Dear colleague,

The threshold voltage of your recessed transistor can be made independent of how deep the etch goes, provided the etch stops in a cap layer with the polarisation of the relaxed buffer. Below I derive this from electrostatics, keep the buffer thickness finite until the last step, and work out a model with a Ni gate and an Al$_{0.05}$Ga$_{0.95}$N buffer.

\section*{Premises and conventions}

From the gate downwards the stack is: metal, cap (residual thickness $t_c$), AlGaN barrier ($t_b$), GaN channel ($t_{ch}$), AlGaN buffer ($L$). The axis $z$ points from the gate into the crystal, along the polar axis. Everything depends on $z$ alone. The charge $q$ is positive, so an electron has charge $-q$.

\begin{enumerate}
\item The buffer is relaxed, and all layers above it share its in-plane lattice constant. The cap has the composition of the buffer. It is therefore unstrained as well, and has the same polarisation, permittivity and conduction-band edge parameters.
\item In layer $i$ the displacement is $D=\varepsilon_iE_i+P_i$. Here $P_i$ is the $z$ component of the polarisation at zero field, spontaneous plus piezoelectric, and $\varepsilon_i$ is the permittivity along $z$. With $P_B$ for the buffer and the cap, define
\begin{equation}
\sigma_b=P_b-P_B,\qquad \sigma_{ch}=P_B-P_{ch}.
\label{eq:sigma}
\end{equation}
The model takes both differences to be positive.
\item There are no ionised dopants, trapped charges or holes in the layers. Electrons form a sheet of density $n_s$ and zero thickness at the top of the channel. The sheet is empty while the channel edge there lies above the Fermi energy, and it holds that edge at the Fermi energy once $n_s>0$.
\item Source and drain are at the same potential. The electron Fermi energy in the semiconductor is the zero of energy, so the Fermi energy of the gate metal is $-qV_G$. At the metal the cap edge lies $q\phi_B$ above the metal Fermi energy, with $\phi_B$ independent of $V_G$ and $t_c$.
\item Let $\Delta_c$ and $\Delta_b$ be the conduction-band edges of cap and barrier, each measured from that of GaN at a common interface potential. Both are positive, and the step from cap to barrier is $\Delta_b-\Delta_c$.
\item At the lower face of the buffer the conduction-band edge is held at a fixed height $u_B>0$ above the Fermi energy.
\end{enumerate}

The threshold $V_{th}$ is the gate voltage at which the channel edge reaches the Fermi energy with $n_s=0$.

\section*{Below the electron sheet}

The conduction-band edge is $-q$ times the electrostatic potential plus a material constant. Since $E$ is minus the potential gradient, inside a layer
\begin{equation}
\frac{dE_C}{dz}=qE .
\label{eq:slope}
\end{equation}
There is no free charge below the sheet, so $D$ is constant there. Call the buffer field $F$. Equating $D$ in channel and buffer gives $\varepsilon_{ch}E_{ch}+P_{ch}=\varepsilon_cF+P_B$, hence
\begin{equation}
E_{ch}=\frac{\sigma_{ch}+\varepsilon_cF}{\varepsilon_{ch}} .
\label{eq:ech}
\end{equation}
At and above threshold the edge starts from zero at the top of the channel. It changes by $qE_{ch}t_{ch}$ across the channel, steps up by $\Delta_c$ into the buffer, and changes by $qFL$ down to the lower face:
\begin{equation}
u_B=qE_{ch}t_{ch}+\Delta_c+qFL .
\label{eq:lower}
\end{equation}
Inserting (\ref{eq:ech}) and solving for $F$,
\begin{equation}
F=\frac{(u_B-\Delta_c)/q-\sigma_{ch}t_{ch}/\varepsilon_{ch}}{L+\varepsilon_ct_{ch}/\varepsilon_{ch}} .
\label{eq:F}
\end{equation}
The numerator does not contain $L$, so $F\to0$ as $L\to\infty$. Neither $t_c$ nor $n_s$ appears in $F$.

\section*{Above the electron sheet}

Gauss's law, $dD/dz=\rho_{\rm free}$, makes $D$ fall by $qn_s$ on crossing the sheet downwards. Above it, therefore, $D=P_B+\varepsilon_cF+qn_s$. The cap has polarisation $P_B$ and the barrier has $P_B+\sigma_b$, so
\begin{equation}
E_c=F+\frac{qn_s}{\varepsilon_c},\qquad
E_b=\frac{\varepsilon_cF+qn_s-\sigma_b}{\varepsilon_b}.
\label{eq:upper}
\end{equation}
At threshold the cap field equals the buffer field. This is the heart of the matter: the matched cap carries whatever field the buffer carries, and a thick buffer carries none.

Now follow the band edge from the metal to the top of the channel, where it must be zero:
\begin{equation}
0=q(\phi_B-V_G)+qE_ct_c+(\Delta_b-\Delta_c)+qE_bt_b-\Delta_b .
\label{eq:chain}
\end{equation}
The barrier offset $\Delta_b$ cancels. With (\ref{eq:upper}) this becomes
\begin{equation}
V_G=\phi_B-\frac{\Delta_c}{q}-\frac{\sigma_bt_b}{\varepsilon_b}
+(\varepsilon_cF+qn_s)\left(\frac{t_c}{\varepsilon_c}+\frac{t_b}{\varepsilon_b}\right).
\label{eq:VG}
\end{equation}

\section*{The threshold}

Setting $n_s=0$ gives the threshold for a finite buffer,
\begin{equation}
V_{th}(L)=\phi_B-\frac{\Delta_c}{q}-\frac{\sigma_bt_b}{\varepsilon_b}
+F\left(t_c+\frac{\varepsilon_c}{\varepsilon_b}t_b\right),
\qquad \frac{\partial V_{th}}{\partial t_c}=F .
\label{eq:VL}
\end{equation}
For fixed layer thicknesses above the buffer, the limit $L\to\infty$ removes the last term:
\begin{equation}
V_{th}=\phi_B-\frac{\Delta_c}{q}-\frac{\sigma_bt_b}{\varepsilon_b}.
\label{eq:result}
\end{equation}
The residual cap thickness has dropped out. The offset in this formula is that between cap and GaN, and the thickness is that of the barrier, which is set by growth and not by the etch.

The matching condition is also necessary in this limit. Give the cap a polarisation $P_c$ different from $P_B$, with its own $\phi_B$, $\Delta_c$ and $\varepsilon_c$. At threshold $D=P_B$, so the cap field is $(P_B-P_c)/\varepsilon_c$, and (\ref{eq:chain}) adds $-(P_c-P_B)t_c/\varepsilon_c$ to the threshold. This term is independent of $t_c$ if and only if $P_c=P_B$.

Subtracting (\ref{eq:VL}) from (\ref{eq:VG}) gives the sheet density above threshold,
\begin{equation}
n_s=\frac{V_G-V_{th}(L)}{q\,(t_c/\varepsilon_c+t_b/\varepsilon_b)} .
\label{eq:ns}
\end{equation}
The cap thickness still enters the gate capacitance. In the thick-buffer limit, devices with different residual caps have lines $n_s(V_G)$ of different slope that start from one common voltage.

It remains to check that no electrons gather elsewhere. Sufficient conditions are $E_{ch}>0$, $E_b<0$ and $V_G<\phi_B$. The first makes the edge rise from the top of the channel downwards; in the buffer the edge is then linear between two positive end values. The second puts the barrier edge at or above $\Delta_b$ and the lower end of the cap edge above $\Delta_c$. The third makes the upper end of the cap edge positive.

\section*{Numerical illustration}

Take a barrier of 4~nm, a channel of 20~nm and a buffer of 1000~nm. For the gate I use the compiled work function of polycrystalline Ni, 5.02~eV (Tran 2019), and assume the Schottky--Mott rule with an assumed cap electron affinity $\chi_c=4.0$~eV:
\begin{equation}
\phi_B=\frac{W_{\rm Ni}-\chi_c}{q}=1.02\ \mathrm{V}.
\label{eq:SM}
\end{equation}
The other model parameters are assumed too: $\Delta_c=0.08$~eV, $u_B=1.5$~eV, $\sigma_b/q=0.08$~nm$^{-2}$, $\sigma_{ch}/q=0.02$~nm$^{-2}$, and relative permittivities 9.4 (cap and buffer), 9.2 (barrier) and 9.5 (channel). The voltages below are thus those of the model.

The barrier term is $\sigma_bt_b/\varepsilon_b=0.629$~V, and (\ref{eq:result}) gives
\begin{equation}
V_{th}=0.311\ \mathrm{V}.
\label{eq:number}
\end{equation}
The threshold is positive, so the model transistor is normally off. Setting (\ref{eq:result}) to zero shows that it stays so for barriers thinner than
\begin{equation}
t_{\max}=\frac{\varepsilon_b}{\sigma_b}\left(\phi_B-\frac{\Delta_c}{q}\right)=5.97\ \mathrm{nm}.
\label{eq:tmax}
\end{equation}

For the finite buffer, (\ref{eq:F}) gives $F=0.645$~mV/nm. Three etch depths, leaving different caps, then give the following thresholds from (\ref{eq:VL}) and sheet densities from (\ref{eq:ns}) at $V_G=0.8$~V:

\begin{center}
\begin{tabular}{ccc}
$t_c$ (nm) & $V_{th}(L)$ (V) & $n_s$ (nm$^{-2}$)\\
\hline
1 & 0.3139 & 0.0496\\
3 & 0.3152 & 0.0355\\
5 & 0.3165 & 0.0276
\end{tabular}
\end{center}

The three sufficient conditions above hold for every row. From the thinnest to the thickest cap the threshold moves by 2.58~mV.

The gate voltage $V_G$ is varied in the plot, which shows the sheet density $n_s$ for the three residual caps, with the barrier held at 4~nm, the channel at 20~nm, the buffer at 1000~nm and the other parameters as above. On this scale the three lines leave zero at practically the same voltage, next to the thick-buffer threshold (\ref{eq:result}). Above it they fan out, and the thinnest cap gives the steepest line.

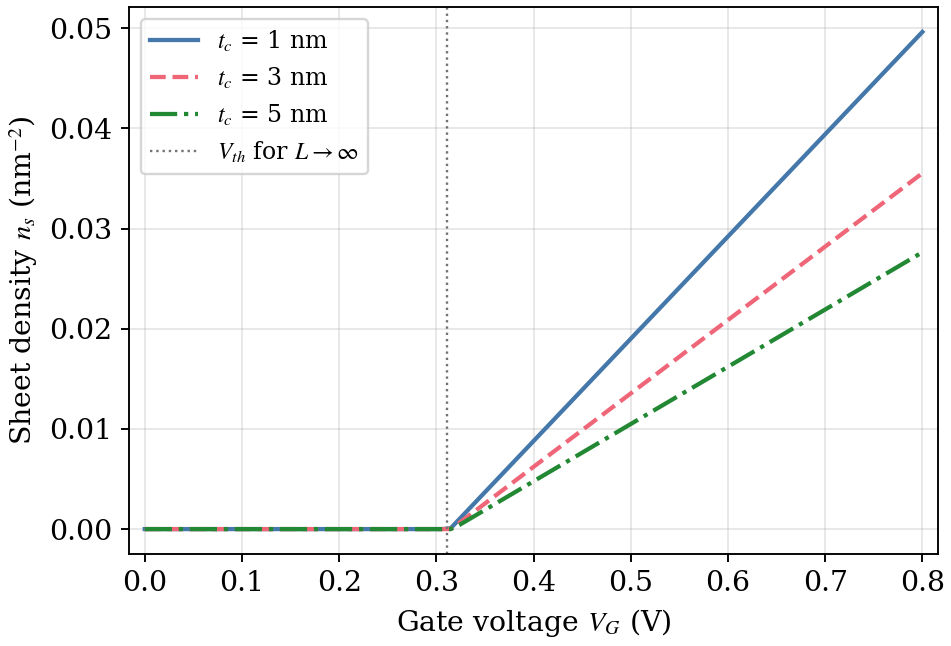

Compare an etch that removes the cap and stops inside the barrier. The remaining barrier thickness then sets the threshold, which falls by $(\sigma_b-\varepsilon_cF)/\varepsilon_b=157$~mV for each nanometre left standing. In this model the matched cap reduces the sensitivity to etch depth by a factor of 243, and by (\ref{eq:F}) a thicker buffer reduces it further.